# Gradient of the discretised Berry-phase field term

**Student:** I want the equation that occupied Bloch states obey in a uniform electric field. Why not add $e\,\boldsymbol{\mathcal E}\cdot\mathbf r$ to the Hamiltonian and diagonalise?

**Lecturer:** Because $\mathbf r$ changes by a lattice vector under a lattice translation, so that operator does not act within the cell-periodic functions. We instead make an energy functional stationary, with the polarisation taken from Berry phases. Here are the premises, for a sheet with two in-plane lattice vectors.

1. The electron charge is $-e$ with $e>0$. The lattice vectors $\mathbf a_i$ and reciprocal vectors $\mathbf G_j$ satisfy $\mathbf a_i\cdot\mathbf G_j=2\pi\delta_{ij}$. The mesh has $N=N_1N_2$ points with steps $\mathbf b_i=\mathbf G_i/N_i$.
2. Each mesh point has $M$ occupied states $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, each holding $f$ electrons. They satisfy $\langle u_{m\mathbf k}|u_{n\mathbf k}\rangle=\delta_{mn}$ and $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$.
3. The energy per cell without the field term, $E_0$, is real and has the derivative
$$\frac{\partial E_0}{\partial\langle u_{n\mathbf k}|}=\frac fN H_{\mathbf k}|u_{n\mathbf k}\rangle ,$$
with $H_{\mathbf k}$ Hermitian.
4. The macroscopic in-plane field $\boldsymbol{\mathcal E}$ and the ions are held fixed. The field energy per cell is $-\boldsymbol{\mathcal E}\cdot\mathbf p$, where $\mathbf p$ is the cell dipole.
5. The overlap matrices between neighbouring mesh points,
$$S_{mn}(\mathbf k,\mathbf k')=\langle u_{m\mathbf k}|u_{n\mathbf k'}\rangle ,$$
are invertible.

**Student:** And the dipole?

**Lecturer:** A string in direction $i$ starts at some $\mathbf k$ and takes $N_i$ steps $\mathbf b_i$, ending at $\mathbf k+\mathbf G_i$. Its phase is
$$\varphi_i=-\operatorname{Im}\ln\prod_{\mathbf k\in\text{string}}\det S(\mathbf k,\mathbf k+\mathbf b_i).$$
There are $N/N_i$ such strings. The sixth premise is the Berry-phase formula for the electronic dipole, averaged over strings:
$$\mathbf p_{\rm el}=-\frac{fe}{2\pi}\sum_i\mathbf a_i\,\frac{N_i}{N}\sum_{\text{strings}}\varphi_i .$$

**Student:** A phase is defined only modulo $2\pi$. Your energy is then ambiguous.

**Lecturer:** We follow one continuous branch of each phase. Another branch adds a constant to the energy, and a constant has no gradient. The ionic dipole adds a constant too. The functional to differentiate is therefore
$$F=E_0+\frac{fe}{2\pi N}\sum_i N_i(\boldsymbol{\mathcal E}\cdot\mathbf a_i)\,\Phi_i,\qquad \Phi_i=\sum_{\text{strings}}\varphi_i .$$

## Differentiating the phase

**Student:** $\operatorname{Im}\ln$ is not an analytic function. How do you differentiate it with respect to a bra?

**Lecturer:** By writing the imaginary part with the complex conjugate. Since $S(\mathbf k,\mathbf k')^\dagger=S(\mathbf k',\mathbf k)$, we have $[\det S(\mathbf k,\mathbf k')]^*=\det S(\mathbf k',\mathbf k)$. With $-\operatorname{Im}z=\tfrac i2(z-z^*)$,
$$\Phi_i=\frac i2\sum_{\mathbf k}\left[\ln\det S(\mathbf k,\mathbf k+\mathbf b_i)-\ln\det S(\mathbf k+\mathbf b_i,\mathbf k)\right].$$
The sum runs over all mesh points, because the strings in direction $i$ together visit each point once. Now replace $\mathbf k$ by $\mathbf k-\mathbf b_i$ in the second term:
$$\Phi_i=\frac i2\sum_{\mathbf k}\left[\ln\det S(\mathbf k,\mathbf k+\mathbf b_i)-\ln\det S(\mathbf k,\mathbf k-\mathbf b_i)\right].$$

**Student:** At the edge of the mesh that shift takes you outside.

**Lecturer:** Then I translate both arguments back by a reciprocal vector. By premise 2 the bra acquires $e^{+i\mathbf G\cdot\mathbf r}$ and the ket $e^{-i\mathbf G\cdot\mathbf r}$, so $S(\mathbf k+\mathbf G,\mathbf k'+\mathbf G)=S(\mathbf k,\mathbf k')$. The shifted sum has the same terms as the original.

**Student:** But $u_{n\mathbf k}$ still occurs in other terms, as a ket. You must differentiate those as well.

**Lecturer:** They supply the conjugate part. For a real functional the first-order change is
$$\delta F=\sum_{n\mathbf k}\langle\delta u_{n\mathbf k}|\frac{\partial F}{\partial\langle u_{n\mathbf k}|}\rangle+\text{c.c.}$$
The bra derivative, with the kets held fixed, determines everything. In the last form of $\Phi_i$ the bras at $\mathbf k$ stand in just two determinants, those whose first argument is $\mathbf k$.

For an invertible matrix, Jacobi's formula gives $\delta\ln\det S=\operatorname{tr}(S^{-1}\delta S)$. Changing the bra $\langle u_{n\mathbf k}|$ alters row $n$ of $S(\mathbf k,\mathbf k')$ by $\delta S_{nm}=\langle\delta u_{n\mathbf k}|u_{m\mathbf k'}\rangle$. Hence
$$\delta\ln\det S(\mathbf k,\mathbf k')=\sum_m (S^{-1})_{mn}\langle\delta u_{n\mathbf k}|u_{m\mathbf k'}\rangle=\langle\delta u_{n\mathbf k}|\tilde u_{n\mathbf k'}\rangle,$$
where the dual state is
$$|\tilde u_{n\mathbf k'}\rangle=\sum_m|u_{m\mathbf k'}\rangle\,[S^{-1}(\mathbf k,\mathbf k')]_{mn}.$$
The dual depends on $\mathbf k$ as well as on $\mathbf k'$; the notation leaves $\mathbf k$ implicit. Applying this to both determinants,
$$\frac{\partial\Phi_i}{\partial\langle u_{n\mathbf k}|}=\frac i2\left(|\tilde u_{n,\mathbf k+\mathbf b_i}\rangle-|\tilde u_{n,\mathbf k-\mathbf b_i}\rangle\right).$$

**Student:** So the prefactor $fe/(2\pi N)$ times $i/2$ gives $ife/(4\pi N)$.

**Lecturer:** Yes. Collecting terms,
$$\frac{\partial F}{\partial\langle u_{n\mathbf k}|}=\frac fN\left(H_{\mathbf k}|u_{n\mathbf k}\rangle+|w_{n\mathbf k}\rangle\right),$$
$$|w_{n\mathbf k}\rangle=\frac{ie}{4\pi}\sum_iN_i(\boldsymbol{\mathcal E}\cdot\mathbf a_i)\left(|\tilde u_{n,\mathbf k+\mathbf b_i}\rangle-|\tilde u_{n,\mathbf k-\mathbf b_i}\rangle\right).$$
The occupation $f$ has become a common factor.

## The stationarity condition

**Student:** Then set the bracket to zero.

**Lecturer:** That would ignore orthonormality. Add multipliers through the term $-\frac fN\sum_{\mathbf k mn}\Lambda_{mn}(\mathbf k)\left(\langle u_{n\mathbf k}|u_{m\mathbf k}\rangle-\delta_{mn}\right)$, with $\Lambda$ Hermitian so that the term is real. Stationarity gives
$$H_{\mathbf k}|u_{n\mathbf k}\rangle+|w_{n\mathbf k}\rangle=\sum_m|u_{m\mathbf k}\rangle\Lambda_{mn}(\mathbf k).$$
The projector $Q_{\mathbf k}=1-\sum_m|u_{m\mathbf k}\rangle\langle u_{m\mathbf k}|$ removes the right-hand side:
$$\boxed{Q_{\mathbf k}\Big[H_{\mathbf k}|u_{n\mathbf k}\rangle+\frac{ie}{4\pi}\sum_iN_i(\boldsymbol{\mathcal E}\cdot\mathbf a_i)\left(|\tilde u_{n,\mathbf k+\mathbf b_i}\rangle-|\tilde u_{n,\mathbf k-\mathbf b_i}\rangle\right)\Big]=0}$$

**Student:** Projecting loses information. Could a set of states satisfy the boxed equation without being stationary?

**Lecturer:** No. If the boxed equation holds, the bracket lies in the occupied space, and the multipliers must be $\Lambda_{mn}=\langle u_{m\mathbf k}|H_{\mathbf k}|u_{n\mathbf k}\rangle+\langle u_{m\mathbf k}|w_{n\mathbf k}\rangle$. We need this matrix to be Hermitian. The first part is. For the second, the definition of the dual gives
$$\langle u_{m\mathbf k}|\tilde u_{n\mathbf k'}\rangle=\sum_l S_{ml}(S^{-1})_{ln}=\delta_{mn}.$$
The two duals in $w_{n\mathbf k}$ have the same overlap with $u_{m\mathbf k}$, so their difference has none and $\langle u_{m\mathbf k}|w_{n\mathbf k}\rangle=0$. The required multipliers exist.

**Student:** Then $Q_{\mathbf k}$ does nothing to the field term.

**Lecturer:** Right: $Q_{\mathbf k}|w_{n\mathbf k}\rangle=|w_{n\mathbf k}\rangle$. The projector acts nontrivially on $H_{\mathbf k}|u_{n\mathbf k}\rangle$ alone.

## Gauge covariance

**Student:** I still dislike the inverse matrices. Why not use $u_{n,\mathbf k+\mathbf b_i}-u_{n,\mathbf k-\mathbf b_i}$, an ordinary central difference?

**Lecturer:** Test it by mixing the occupied states at each point with a unitary matrix $U(\mathbf k)$:
$$|u'_{n\mathbf k}\rangle=\sum_m|u_{m\mathbf k}\rangle U_{mn}(\mathbf k).$$
Your difference then contains $U(\mathbf k+\mathbf b_i)$ and $U(\mathbf k-\mathbf b_i)$, which can be chosen independently. For the duals, write the states at one mesh point as the columns of a matrix $u_{\mathbf k}$. The overlap becomes $S'=U(\mathbf k)^\dagger S\,U(\mathbf k')$, and
$$\tilde u'_{\mathbf k'}=u_{\mathbf k'}U(\mathbf k')\,U(\mathbf k')^{-1}S^{-1}\left[U(\mathbf k)^\dagger\right]^{-1}=\tilde u_{\mathbf k'}\,U(\mathbf k).$$
The matrix at the neighbour cancels. What remains is $U(\mathbf k)$, the factor that also multiplies $H_{\mathbf k}u_{\mathbf k}$. Since $Q_{\mathbf k}$ is unchanged by the mixing, the left side of the boxed equation is multiplied by $U(\mathbf k)$, and its zeros are preserved.

**Student:** So phases returned at random by a diagonaliser do no harm?

**Lecturer:** None, because each such set of phases is a diagonal $U(\mathbf k)$.

## The dense mesh

**Student:** There is an $N_i$ in front. Refine the mesh and the term blows up.

**Lecturer:** The difference shrinks at the same rate. Assume that the occupied space varies smoothly with $\mathbf k$. We can then choose smooth $u_{n\mathbf k}$ near the point considered; covariance permits this choice. To first order in a step $\mathbf b$,
$$S_{mn}(\mathbf k,\mathbf k+\mathbf b)=\delta_{mn}+\mathbf b\cdot\langle u_{m\mathbf k}|\partial_{\mathbf k}u_{n\mathbf k}\rangle+O(b^2).$$
The inverse has the opposite sign in the linear term, so
$$|\tilde u_{n,\mathbf k+\mathbf b}\rangle=|u_{n\mathbf k}\rangle+\mathbf b\cdot\Big(|\partial_{\mathbf k}u_{n\mathbf k}\rangle-\sum_m|u_{m\mathbf k}\rangle\langle u_{m\mathbf k}|\partial_{\mathbf k}u_{n\mathbf k}\rangle\Big)+O(b^2).$$
The bracket is the covariant derivative $|\mathbf D_{\mathbf k}u_{n\mathbf k}\rangle=Q_{\mathbf k}|\partial_{\mathbf k}u_{n\mathbf k}\rangle$. Subtracting the expansion for $-\mathbf b$ cancels the even orders:
$$|\tilde u_{n,\mathbf k+\mathbf b}\rangle-|\tilde u_{n,\mathbf k-\mathbf b}\rangle=2\,\mathbf b\cdot|\mathbf D_{\mathbf k}u_{n\mathbf k}\rangle+O(b^3).$$
Insert $\mathbf b_i=\mathbf G_i/N_i$. The factor $N_i$ cancels in the leading term, and the remainder is of order $N_i^{-2}$:
$$|w_{n\mathbf k}\rangle\to\frac{ie}{2\pi}\sum_i(\boldsymbol{\mathcal E}\cdot\mathbf a_i)\,\mathbf G_i\cdot|\mathbf D_{\mathbf k}u_{n\mathbf k}\rangle .$$

**Student:** That still depends on the choice of lattice vectors.

**Lecturer:** Take the scalar product of $\sum_i(\boldsymbol{\mathcal E}\cdot\mathbf a_i)\mathbf G_i$ with $\mathbf a_j$. It equals $2\pi\,\boldsymbol{\mathcal E}\cdot\mathbf a_j$ for both $j$, and the $\mathbf a_j$ span the plane, so the sum is $2\pi\boldsymbol{\mathcal E}$. Therefore
$$|w_{n\mathbf k}\rangle\to ie\,\boldsymbol{\mathcal E}\cdot|\mathbf D_{\mathbf k}u_{n\mathbf k}\rangle .$$
This is your $e\,\boldsymbol{\mathcal E}\cdot\mathbf r$ with $\mathbf r$ replaced by $i\mathbf D_{\mathbf k}$.

## A boron nitride sheet

**Student:** Show me a number for a hexagonal BN monolayer.

**Lecturer:** Take a two-band model of it, with one orbital per site, no interaction between electrons and a position operator diagonal in the sites. The assumed site energies are $+\Delta$ on boron and $-\Delta$ on nitrogen, with $\Delta=$ 3 eV. The assumed nearest-neighbour hopping is $-t$ with $t=$ 2.4 eV, and the assumed lattice constant is $a=$ 2.5 Å. The lower band is occupied. Let $\mathbf a_1=a(1,0)$, $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}2)$ and $\mathbf k=\kappa_1\mathbf G_1+\kappa_2\mathbf G_2$. Nitrogen lies at $(\mathbf a_1+\mathbf a_2)/3$ from boron, so in the order (B, N)
$$H_{\mathbf k}=\begin{pmatrix}\Delta&-tg\\-tg^*&-\Delta\end{pmatrix},\qquad g=e^{2\pi i(\kappa_1+\kappa_2)/3}\left(1+e^{-2\pi i\kappa_1}+e^{-2\pi i\kappa_2}\right).$$
With $\varepsilon=\sqrt{\Delta^2+t^2|g|^2}$, the vector $(tg,\ \Delta+\varepsilon)$ has eigenvalue $-\varepsilon$, as multiplication by $H_{\mathbf k}$ shows.

Choose the point $K$ with $(\kappa_1,\kappa_2)=(\tfrac13,\tfrac23)$, which lies on an $N_1=N_2=L$ mesh through the origin if $L$ is a multiple of 3. There $g=0$, and the zero-field occupied state is $(0,1)$, purely on nitrogen.

**Student:** And the duals at the neighbours?

**Lecturer:** With one band, the dual is the neighbour's vector divided by its overlap with $(0,1)$. That sets the nitrogen entry to 1 and the boron entry to $tg/(\Delta+\varepsilon)$. Substituting $\kappa_1=\tfrac13\pm\tfrac1L$ gives
$$g(K\pm\mathbf b_1)=\mp2i\sin\frac\pi L\;e^{\mp i\pi/(3L)} .$$
For $K\pm\mathbf b_2$ the same expression is multiplied by $e^{-2\pi i/3}$. At all four neighbours $|g|=2\sin(\pi/L)$, so they share one value
$$\varepsilon_L=\sqrt{\Delta^2+4t^2\sin^2(\pi/L)} .$$

Put the field, of magnitude $\mathcal E$, along $\mathbf a_1$. Then $\boldsymbol{\mathcal E}\cdot\mathbf a_1=\mathcal Ea$ and $\boldsymbol{\mathcal E}\cdot\mathbf a_2=\mathcal Ea/2$. The boron entry of the field term is
$$w_L=\frac{ieL\mathcal Ea}{4\pi}\,\frac{t}{\Delta+\varepsilon_L}\Big(-4i\sin\frac\pi L\cos\frac{\pi}{3L}\Big)\Big(1+\tfrac12e^{-2\pi i/3}\Big).$$
The last bracket equals $(3-i\sqrt3)/4$ and has modulus $\sqrt3/2$. Hence
$$|w_L|=\frac{\sqrt3\,e\mathcal Ea\,t}{4\Delta}\,R_L,\qquad R_L=\frac{2L\sin(\pi/L)\cos(\pi/3L)}{\pi\left(1+\varepsilon_L/\Delta\right)} .$$

**Student:** Does that agree with the covariant derivative?

**Lecturer:** At $K$ we have $g=0$, so the boron entry of $\mathbf D_{\mathbf k}u$ is $t\,\partial_{\mathbf k}g/(2\Delta)$. The expressions for $g$ near $K$ give $\partial g/\partial\kappa_1=-2\pi i$ and $\partial g/\partial\kappa_2=-2\pi i\,e^{-2\pi i/3}$. Since $\kappa_i=\mathbf k\cdot\mathbf a_i/2\pi$, the modulus of $ie\,\boldsymbol{\mathcal E}\cdot\mathbf D_{\mathbf k}u$ is $\sqrt3\,e\mathcal Eat/(4\Delta)$. Expanding the sine, cosine and square root gives
$$R_L=1-\frac{\pi^2}{L^2}\left(\frac29+\frac{t^2}{\Delta^2}\right)+O(L^{-4}),$$
which tends to 1 with an error of second order in $1/L$.

The leading term overestimates the shortfall on coarse meshes, and its curve merges with that of the full expression as $L$ grows. Plotted is $1-R_L$ against $L$ at fixed $\Delta=$ 3 eV and $t=$ 2.4 eV, both from the full $R_L$ and from the $L^{-2}$ term alone. The curves are drawn continuously, but only multiples of 3 belong to meshes that contain $K$.

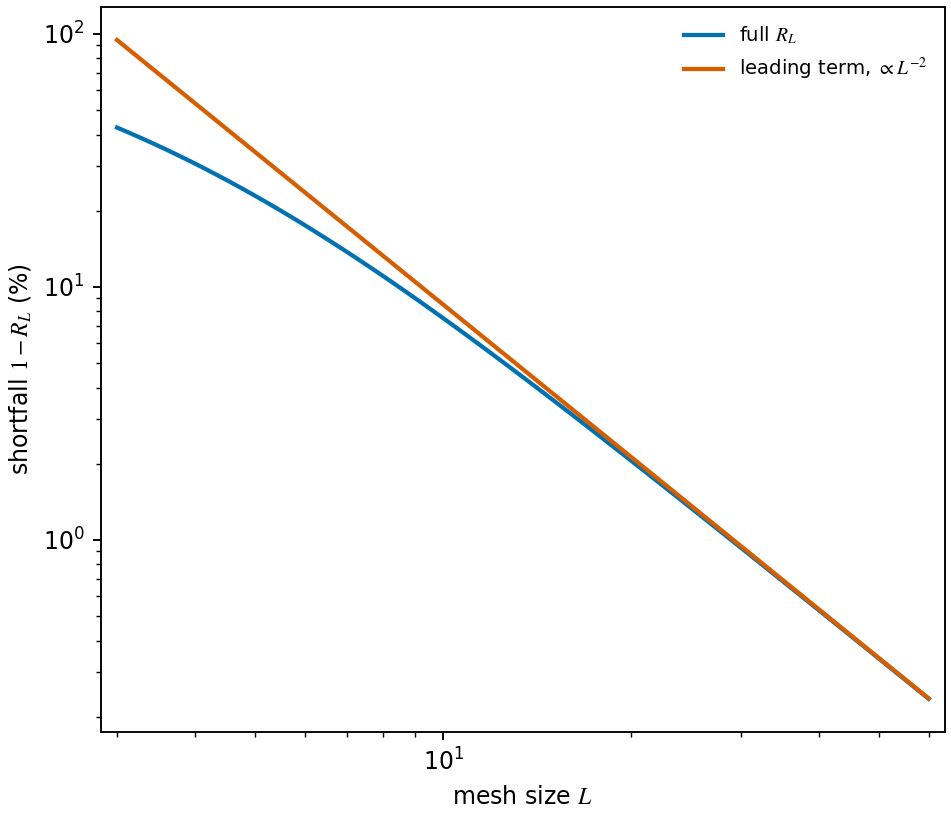

For $\mathcal E=$ 0.1 V/nm the dense-mesh value is 8.66 meV. The finite meshes give:

| $L$ | $\lvert w_L\rvert$ (meV) | shortfall $1-R_L$ (%) |
|---|---|---|
| 6 | 7.14 | 17.5 |
| 12 | 8.19 | 5.41 |
| 24 | 8.54 | 1.44 |

**Student:** What does this do to the occupied state?

**Lecturer:** Let the state at $K$ become $(X,1)$ to first order in the field. The field term is already first order, so its duals may be taken at zero field. The boron component of $Q_{\mathbf k}H_{\mathbf k}u_{\mathbf k}$ is $\Delta X-(-\Delta)X=2\Delta X$, and the boxed condition reads $2\Delta X+w_L=0$. The boron weight is therefore $|X|^2=|w_L|^2/(4\Delta^2)$, which for $L=$ 12 is 1.86 × 10⁻⁶ in this model.